## Why does a cold shield raise background-limited D\* by 1/sin θ?

I have a Si:As array behind a circular cold aperture matched to the f/12 beam of a telescope. For a Lambertian background and an aperture of half-angle $\theta$, my notes give

$$D^*(\theta)=\frac{D^*(\text{hemisphere})}{\sin\theta},$$

which becomes $2F$ times the hemispherical value if $\sin\theta=1/(2F)$. How does this follow from photon statistics, and what does it give for my array?

---

## Answer

The shield reduces the background photon rate by $\sin^2\theta$. The noise current is proportional to the square root of that rate, and the response to the signal is unchanged, so $D^*$ rises by $1/\sin\theta$.

### Premises and conventions

1. **Background.** The photon radiance $L_\lambda(\lambda)$, in photons per unit time, area, solid angle and wavelength, is the same in every open direction.
2. **Geometry.** The pixel is flat, has area $A$, and is small compared with its distance from the aperture. The aperture is centred on the pixel's normal, with $0<\theta\le\pi/2$. The shield and the spectral filter send no photons of their own to the pixel.
3. **Absorption.** The quantum efficiency $\eta(\lambda)$, which includes the filter transmission, does not depend on the angle of incidence.
4. **Statistics.** Absorption events are independent and form a Poisson process. Each event delivers a charge $qG$ in a short pulse. The random gain $G$ has mean $g$ and mean square $\langle G^2\rangle=b\,g^2$, and neither $g$ nor $b$ depends on the background.
5. **Background limit.** Background photons cause all the noise. The signal arrives inside the open cone and is too weak to change the noise.

Noise spectra are one-sided. The noise-equivalent power (NEP) is the rms signal power, at wavelength $\lambda_s$, whose rms current equals the rms noise current in a bandwidth $\Delta f$. The specific detectivity is

$$D^*=\frac{\sqrt{A\,\Delta f}}{\mathrm{NEP}} .$$

The hemispherical reference is the same pixel and filter with the same radiance filling the full half-space, $\theta=\pi/2$.

### Step 1: the absorbed background rate

A ray at angle $\vartheta$ to the normal sees the projected area $A\cos\vartheta$. With $d\Omega=\sin\vartheta\,d\vartheta\,d\varphi$, the absorbed rate per unit area is

$$J(\theta)=\int\eta L_\lambda\,d\lambda\int_0^{2\pi}d\varphi\int_0^\theta\cos\vartheta\sin\vartheta\,d\vartheta .$$

The last integral is $\tfrac12\sin^2\theta$. Hence

$$J(\theta)=J_h\sin^2\theta,\qquad J_h=\pi\int\eta L_\lambda\,d\lambda .$$

The factor $\cos\vartheta$ matters. The bare solid angle is $2\pi(1-\cos\theta)$, and using it in place of the projected one would give a gain of

$$\frac{1}{\sqrt{1-\cos\theta}}=\frac{\sqrt{1+\cos\theta}}{\sin\theta},$$

which is too large by $\sqrt{1+\cos\theta}$, a factor that tends to $\sqrt2$ for a narrow cone.

### Step 2: the noise current

In a time $\tau$, long compared with one pulse, the number $n$ of events has mean and variance $m=JA\tau$. The law of total variance gives the variance of the collected charge:

$$\mathrm{Var}(Q)=q^2\left[m\,\mathrm{Var}(G)+m\,g^2\right]=q^2m\langle G^2\rangle=q^2b\,g^2JA\tau .$$

The current averaged over $\tau$ is $Q/\tau$, with variance $q^2bg^2JA/\tau$.

Charges collected in disjoint intervals are independent, so the noise spectrum $S$ is flat at frequencies far below the inverse pulse length. Averaging over $\tau$ multiplies the amplitude at frequency $f$ by $\sin(\pi f\tau)/(\pi f\tau)$. With $x=\pi f\tau$, the same variance is therefore

$$S\int_0^\infty\left(\frac{\sin\pi f\tau}{\pi f\tau}\right)^2df
=\frac{S}{\pi\tau}\int_0^\infty\frac{\sin^2x}{x^2}\,dx=\frac{S}{2\tau}.$$

Equating the two expressions gives

$$S=2q^2b\,g^2JA,\qquad i_n=\sqrt{S\,\Delta f}=qg\sqrt{2bJA\,\Delta f}.$$

For $b=1$ and $g=1$ this is the shot-noise formula $S=2qI$ with $I=qJA$.

### Step 3: from noise to detectivity

A signal power $P$ at $\lambda_s$ brings $P\lambda_s/(hc)$ photons per unit time. With $\eta_s=\eta(\lambda_s)$, its current is

$$i_s=\frac{\eta_s qg\lambda_s}{hc}\,P .$$

Setting $i_s=i_n$ and solving for $P$ gives

$$\mathrm{NEP}=\frac{hc}{\eta_s\lambda_s}\sqrt{2bJA\,\Delta f}.$$

The mean gain $g$ has cancelled. Inserting the NEP into the definition of $D^*$ cancels $A$ and $\Delta f$ as well:

$$D^*(\theta)=\frac{\eta_s\lambda_s}{hc}\,\frac{1}{\sqrt{2b\,J(\theta)}}
=\frac{\eta_s\lambda_s}{hc}\,\frac{1}{\sqrt{2b\,J_h}}\;\frac{1}{\sin\theta}.$$

At $\theta=\pi/2$ the last factor is 1, so

$$\boxed{\;\frac{D^*(\theta)}{D^*(\text{hemisphere})}=\frac1{\sin\theta}\;}$$

The ratio contains neither the excess-noise factor $b$ nor the spectrum of the background.

### Step 4: the f-number

Define the f-number by the marginal ray at the pixel, $F=1/(2\sin\theta)$. The gain is then

$$\frac{D^*(\theta)}{D^*(\text{hemisphere})}=2F .$$

If the f-number is instead defined by $\tan\theta=1/(2F')$, the same cone gives $1/\sin\theta=\sqrt{1+4F'^2}$.

### Step 5: what a residual rate does to the gain

Now relax premise 5. Let dark generation or stray light add a rate $J_d$ per unit area that does not depend on $\theta$, with independent events and the same gain statistics. Rates of independent Poisson processes add, so $J$ is replaced by $J+J_d$ in both states. With $r=J_d/J_h$,

$$\frac{D^*(\theta)}{D^*(\text{hemisphere})}=\sqrt{\frac{1+r}{\sin^2\theta+r}} .$$

This tends to $1/\sin\theta$ as $r\to0$. For a narrow cone the condition is $r\ll\sin^2\theta$, or $J_d\ll J(\theta)$: the residual rate has to be small compared with the background that the shield still admits.

### Numbers for the f/12 beam

Take $F=$ 12 in the convention of Step 4, with the cold aperture matched to the beam. Then $\theta=$ 2.39°, and the gain is $2F=$ 24.

For absolute values, consider a model Si:As pixel with these inputs:

| Quantity | Value | Status |
|---|---:|---|
| Background temperature $T$ | 280 K | given |
| Filter band, $\lambda_1$ to $\lambda_2$ | 10 to 12 µm | given |
| Signal wavelength $\lambda_s$ | 11 µm | given |
| Pitch of the square pixel | 25 µm | given |
| Background emissivity $\varepsilon$ | 0.1 | assumed |
| Quantum efficiency $\eta$ in the band, zero outside | 0.5 | assumed |
| Excess-noise factor $b$ | 1.5 | assumed |
| Residual rate per pixel $J_dA$ | 1.0 × 10⁷ s⁻¹ | assumed |

For a grey background, Planck's law gives

$$L_\lambda=\frac{2\varepsilon c}{\lambda^4}\,\frac{1}{e^{hc/(\lambda k_BT)}-1}.$$

Substituting $x=hc/(\lambda k_BT)$ turns the hemispherical rate into

$$J_h=\pi\eta\varepsilon\,\frac{2(k_BT)^3}{h^3c^2}\int_{x_2}^{x_1}\frac{x^2}{e^x-1}\,dx,\qquad x_i=\frac{hc}{\lambda_ik_BT}.$$

First leave out the residual rate. The formulas of Steps 1 and 3 give:

| | Hemisphere | f/12 cold aperture |
|---|---:|---:|
| Absorbed background photons per pixel (s⁻¹) | 7.55 × 10¹⁰ | 1.31 × 10⁸ |
| $D^*$ (cm Hz$^{1/2}$ W⁻¹) | 1.45 × 10¹¹ | 3.49 × 10¹² |

The ratio of the two detectivities is 24.0, equal to $2F$.

With the assumed residual rate included in both states, Step 5 gives a gain of 23.1. The absolute detectivities and this reduced gain belong to the model pixel. The background-limited gain of 24 follows from the cone angle and the stated premises alone.

The gain $D^*(\theta)/D^*(\text{hemisphere})$ is plotted against the f-number $F$ of the matched cold aperture, without a residual rate and with $J_dA=$ 1.0 × 10⁷ s⁻¹, for the model pixel with $T=$ 280 K, a band from 10 to 12 µm, a pitch of 25 µm, $\varepsilon=$ 0.1 and $\eta=$ 0.5. With the residual rate, the gain stays close to $2F$ for wide cones and levels off for narrow ones. The two regimes meet near $F=$ 43, where $J_d=J(\theta)$, well above the f-number of your beam.

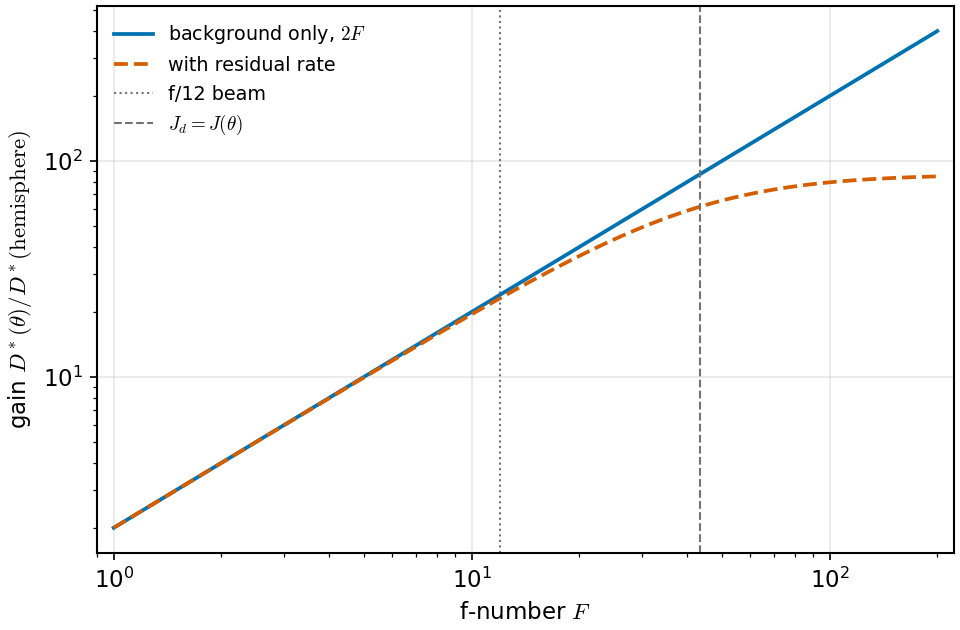

